An anneal at 1200 K lets triply negative cation vacancies equilibrate in a crystal with fixed donor content. If each vacancy is made 1 eV more expensive, many would expect their density to fall by the Boltzmann factor, about $1.6\times10^4$. The figure tests this in an ideal model with rough parameters for donor-doped β-Ga₂O₃: unbound donors, non-interacting defects and nondegenerate electrons. $E_0$ is varied freely here; its true value is uncertain.

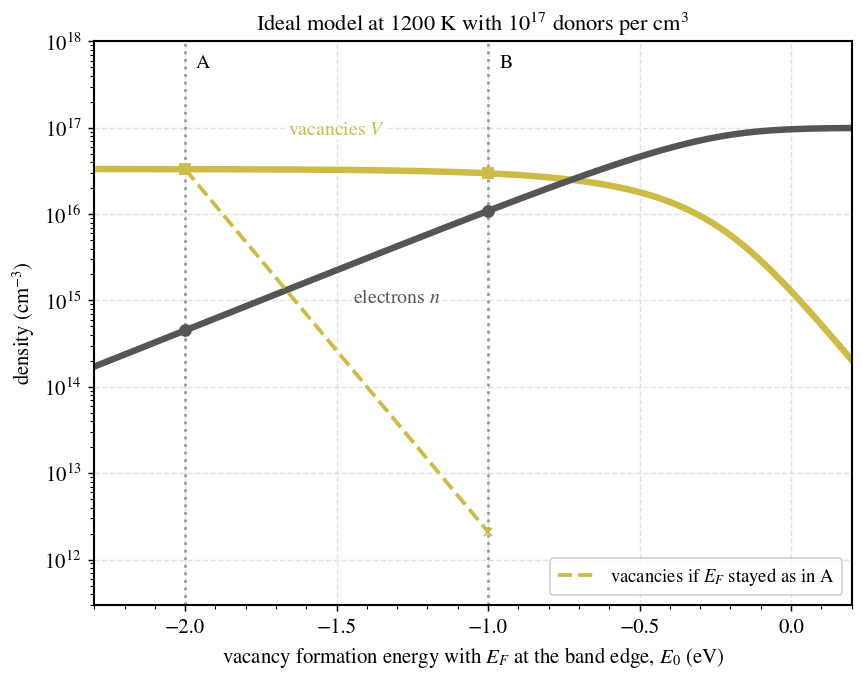

**Exercise**

The formation energy is $E_f=E_0-3E_F$, with the Fermi level $E_F$ measured from the conduction-band edge, and $kT=0.1034$ eV.

1. Use the round markers to find how much $E_f$ changes from A to B. Check the result with the yellow markers at B.
2. You want to infer $E_0$ between A and B from one density, known to 10%. Should you measure electrons or vacancies?
3. Where does the expected Boltzmann factor nearly return, and why there?

**Solution**

**1.** The round markers lie near $4.5\times10^{14}$ and $1.1\times10^{16}$ cm⁻³, a ratio of about 24. For nondegenerate electrons,

$$\Delta E_F=kT\ln 24\approx0.33\ \text{eV},\qquad 3\Delta E_F\approx0.99\ \text{eV}.$$

Thus $\Delta E_f\approx1.00-0.99=0.01$ eV. The Fermi level has repaid almost the whole increase.

This small difference is sensitive to the reading, so check it at B. The cross keeps the Fermi level of A; the square lets it move. Count the decades between them and multiply by $kT\ln10=0.238$ eV. The product is $3\Delta E_F$ again, now obtained without the electron curve.

The cause is neutrality. At A, electrons make up less than 1% of the donor density, and vacancies compensate the rest. Losing only about a tenth of the vacancies, at three electrons each, is enough to multiply $n$ by 24. The resulting rise in $E_F$ stops further loss.

**2.** Measure electrons. Between A and B their density varies nearly as $e^{E_0/3kT}$, so a 10% error in $n$ shifts the inferred energy by only

$$\delta E_0\approx3kT\times0.10\approx0.03\ \text{eV}.$$

A 10% error in $V$ is as large as the whole change between the two squares, and so covers about 1 eV. The vacancy density here reports the donor content, $V\approx N_d/3$, where $N_d$ is the donor density. The few remaining electrons carry the information about vacancy energy. This inference assumes the ideal model; donor–vacancy binding or Coulomb correlations would also change $n$.

**3.** Look at the right edge, where the grey curve flattens. Nearly all donor electrons are already free, so losing the remaining vacancies can hardly raise $n$ or $E_F$. An increase in $E_0$ then passes almost undiminished into $E_f$, and the solid yellow curve falls nearly parallel to the dashed line. The Boltzmann factor always acts on $E_f$; it acts on $E_0$ alone only when the vacancies are too few to control the Fermi level.